Notes: what a sheet-conductance reading does when vacancies enter heated TaOx faster than they can spread

The question

I insert oxygen vacancies through the top face of a TaOx film and read the in-plane sheet conductance G at the end of the pulse. The back face blocks vacancies. At that moment the vacancies are unevenly spread, so G differs from the value it takes at the same inserted charge once the profile is flat. How do the sign and size of this difference respond if I change the flux, the thickness, the temperature, the feeding geometry, the polarity, the reading time or the conductivity law?

Premises and reference case

The film is uniform in the plane and electroneutral. Vacancies move by diffusion with a constant chemical diffusion coefficient D, and they start evenly spread. J is the number of vacancies entering per area and time; each carries charge 2e, so the inserted charge per area is 2eJt. The local conductivity s depends on the local concentration c, and the layers conduct in parallel: G = ∫ s(c) dx.

The reference pulse has J = 5 × 10¹³ cm⁻² s⁻¹ for t = 40 s, at 500 K, into a film of h = 20 nm. The material parameters belong to a model film. I assume D = 10⁻¹³ cm²/s at this temperature, with an assumed activation energy of 1.0 eV, and s = s₀ exp(c/c₀) with an assumed c₀ = 10²¹ cm⁻³. The prefactor s₀ may depend on temperature; c₀ is taken not to. The assumed starting concentration is 2 × 10²¹ cm⁻³.

The result I reason from

Let x run from the blocking face to the entry face, and let ξ = x/h. After the initial transient every layer fills at the same rate J/h, so D ∂²c/∂x² = J/h. The slope is zero at x = 0 and J/D at x = h. With c̄ the mean concentration,

c − c̄ = (Jh/D)(ξ²/2 − 1/6).

The average of (ξ²/2 − 1/6)² over the film is 1/20 − 1/36 = 1/45. The variance is therefore

V = J²h²/(45D²).

I expand s about c̄. The linear term averages to zero, and the quadratic term gives

ΔG = h s″(c̄)V/2 = s″(c̄) J²h³/(90D²).

This is the difference from the flat film at the same inserted charge, to second order in the concentration deviation. For the exponential law s″ = s/c₀², so the relative error is

δ = ΔG/(h s(c̄)) = g²/90, with g = Jh/(Dc₀).

The next order multiplies this by (1 + 2g/63), because the average of (ξ²/2 − 1/6)³ is 2/945.

The transient dies out with the time constant τ = h²/(π²D), here 4.05 s. The reference case has g = 1, and the second-order formula gives δ = 1.11 %.

Predictions, before any computing

1. Double the flux, halve the pulse. The charge is the same, but the concentration differences double. Their square counts, so δ should rise by a factor of 4.

2. Double the thickness, keep the flux, and double the pulse length so that c̄ ends at the same value. The differences across the film double again, so δ rises by 4. The flat-film conductance doubles too, so ΔG itself rises by 8.

3. Heat to 525 K at the same flux and pulse length. D rises by a factor of 3.02, and the profile flattens by that factor. The error should fall to 0.110 of its reference value, since D enters squared.

4. Feed half the flux through each face. By symmetry no vacancies cross the midplane, which acts as a blocking face. I now have two films with half the flux and half the thickness, so g is divided by 4 and δ by 16.

5. Reverse the polarity and extract vacancies at the same rate. My first instinct is that the error changes sign. It does not: J enters squared, and a convex s(c) averages to more than s(c̄) whichever way the profile tilts. The size is unchanged at second order. The third-order term does change sign, which lowers the predicted ratio to 0.938.

6. Wait 4 s after the pulse before reading. The charge stays fixed while the profile relaxes. Its slowest part is a half cosine decaying as exp(−t/τ), and it holds a share 90/π⁴ of the variance. After a wait w the error should be (90/π⁴) exp(−2w/τ) = 0.128 of the reference.

7. Replace the rising exponential by a saturating law, s = sₘ[1 − exp(−c/c₀)]. Now s″ is negative, so the reading comes out too low. To compare sizes I convert G back to a concentration with the flat-film law. The conversion error is s″V/(2s′), which is +V/(2c₀) for the exponential law and −V/(2c₀) for the saturating one: equal size, opposite sign.

The calculation

To test these I drop both the small-deviation expansion and the assumption of a long pulse. For a uniform start, with θ = Dt/h², the profile during the pulse is

(c − c̄)/c₀ = g[ξ²/2 − 1/6 − Σ aₙ exp(−n²π²θ) cos(nπξ)], with aₙ = 2(−1)ⁿ/(π²n²).

The aₙ are the cosine coefficients of ξ²/2 − 1/6, so the bracket vanishes at θ = 0. I keep six terms of the sum and average exp[(c − c̄)/c₀] over the film numerically; the average minus 1 is δ. After the pulse, each cosine term left in the profile decays by exp(−n²π²Dw/h²).

The reference case gives δ = 1.15 %. The ratios to this value are:

Change: predicted → calculated
1. Flux doubled, pulse halved: 4 → 4.12
2. Thickness and pulse length doubled: 4 → 4.12
   The same change, for ΔG at equal c̄: 8 → 8.24
3. Heated to 525 K: 0.110 → 0.107
4. Both faces fed: 0.0625 → 0.0608
5. Extraction: 0.938 → 0.938
6. Read after the wait: 0.128 → 0.124

Changes 1 and 2 give the same δ because both double g and halve θ, and δ depends on these two numbers alone.

For change 7 I express the conversion error as a share of the concentration inserted, Jt/h. The exponential law gives 1.14 %, the saturating law −1.07 %. The sign flips as predicted. The sizes differ because the saturating law averages exp[−(c − c̄)/c₀], which is the average met in extraction.

Does the sign of the error follow the polarity or the conductivity law? The plot shows the conversion error, here as a share of c₀, against the flux J for pulses of 40 s at 500 K into the 20 nm film, with extraction at negative J. The two curves meet at zero flux; on either side of it the exponential law reads too high and the saturating law too low, so the law sets the sign.

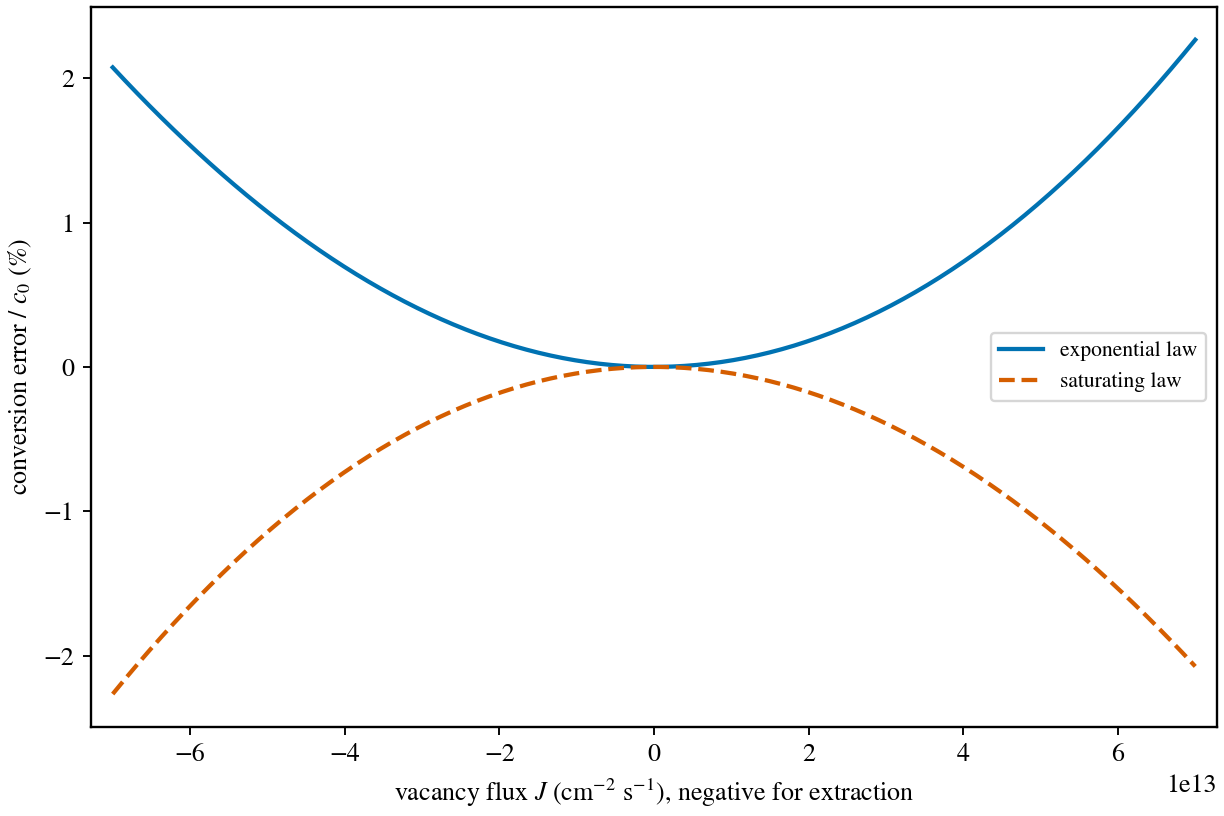

What I take from the signs

With the exponential law, the end-of-pulse reading lies above the flat-film value for both polarities. An insertion pulse therefore looks stronger than it is, and an extraction pulse looks weaker. During the wait the conductance drifts downward in both cases, although no charge enters or leaves. With the saturating law all three statements reverse.

A law linear in c would give no error at any flux, since the average of s would then equal s(c̄). The error thus needs two ingredients together: an uneven profile and a curved s(c). Changes 1 to 4 and 6 alter the unevenness, change 7 alters the curvature, and change 5 mirrors the profile about its mean, which leaves the variance as it was.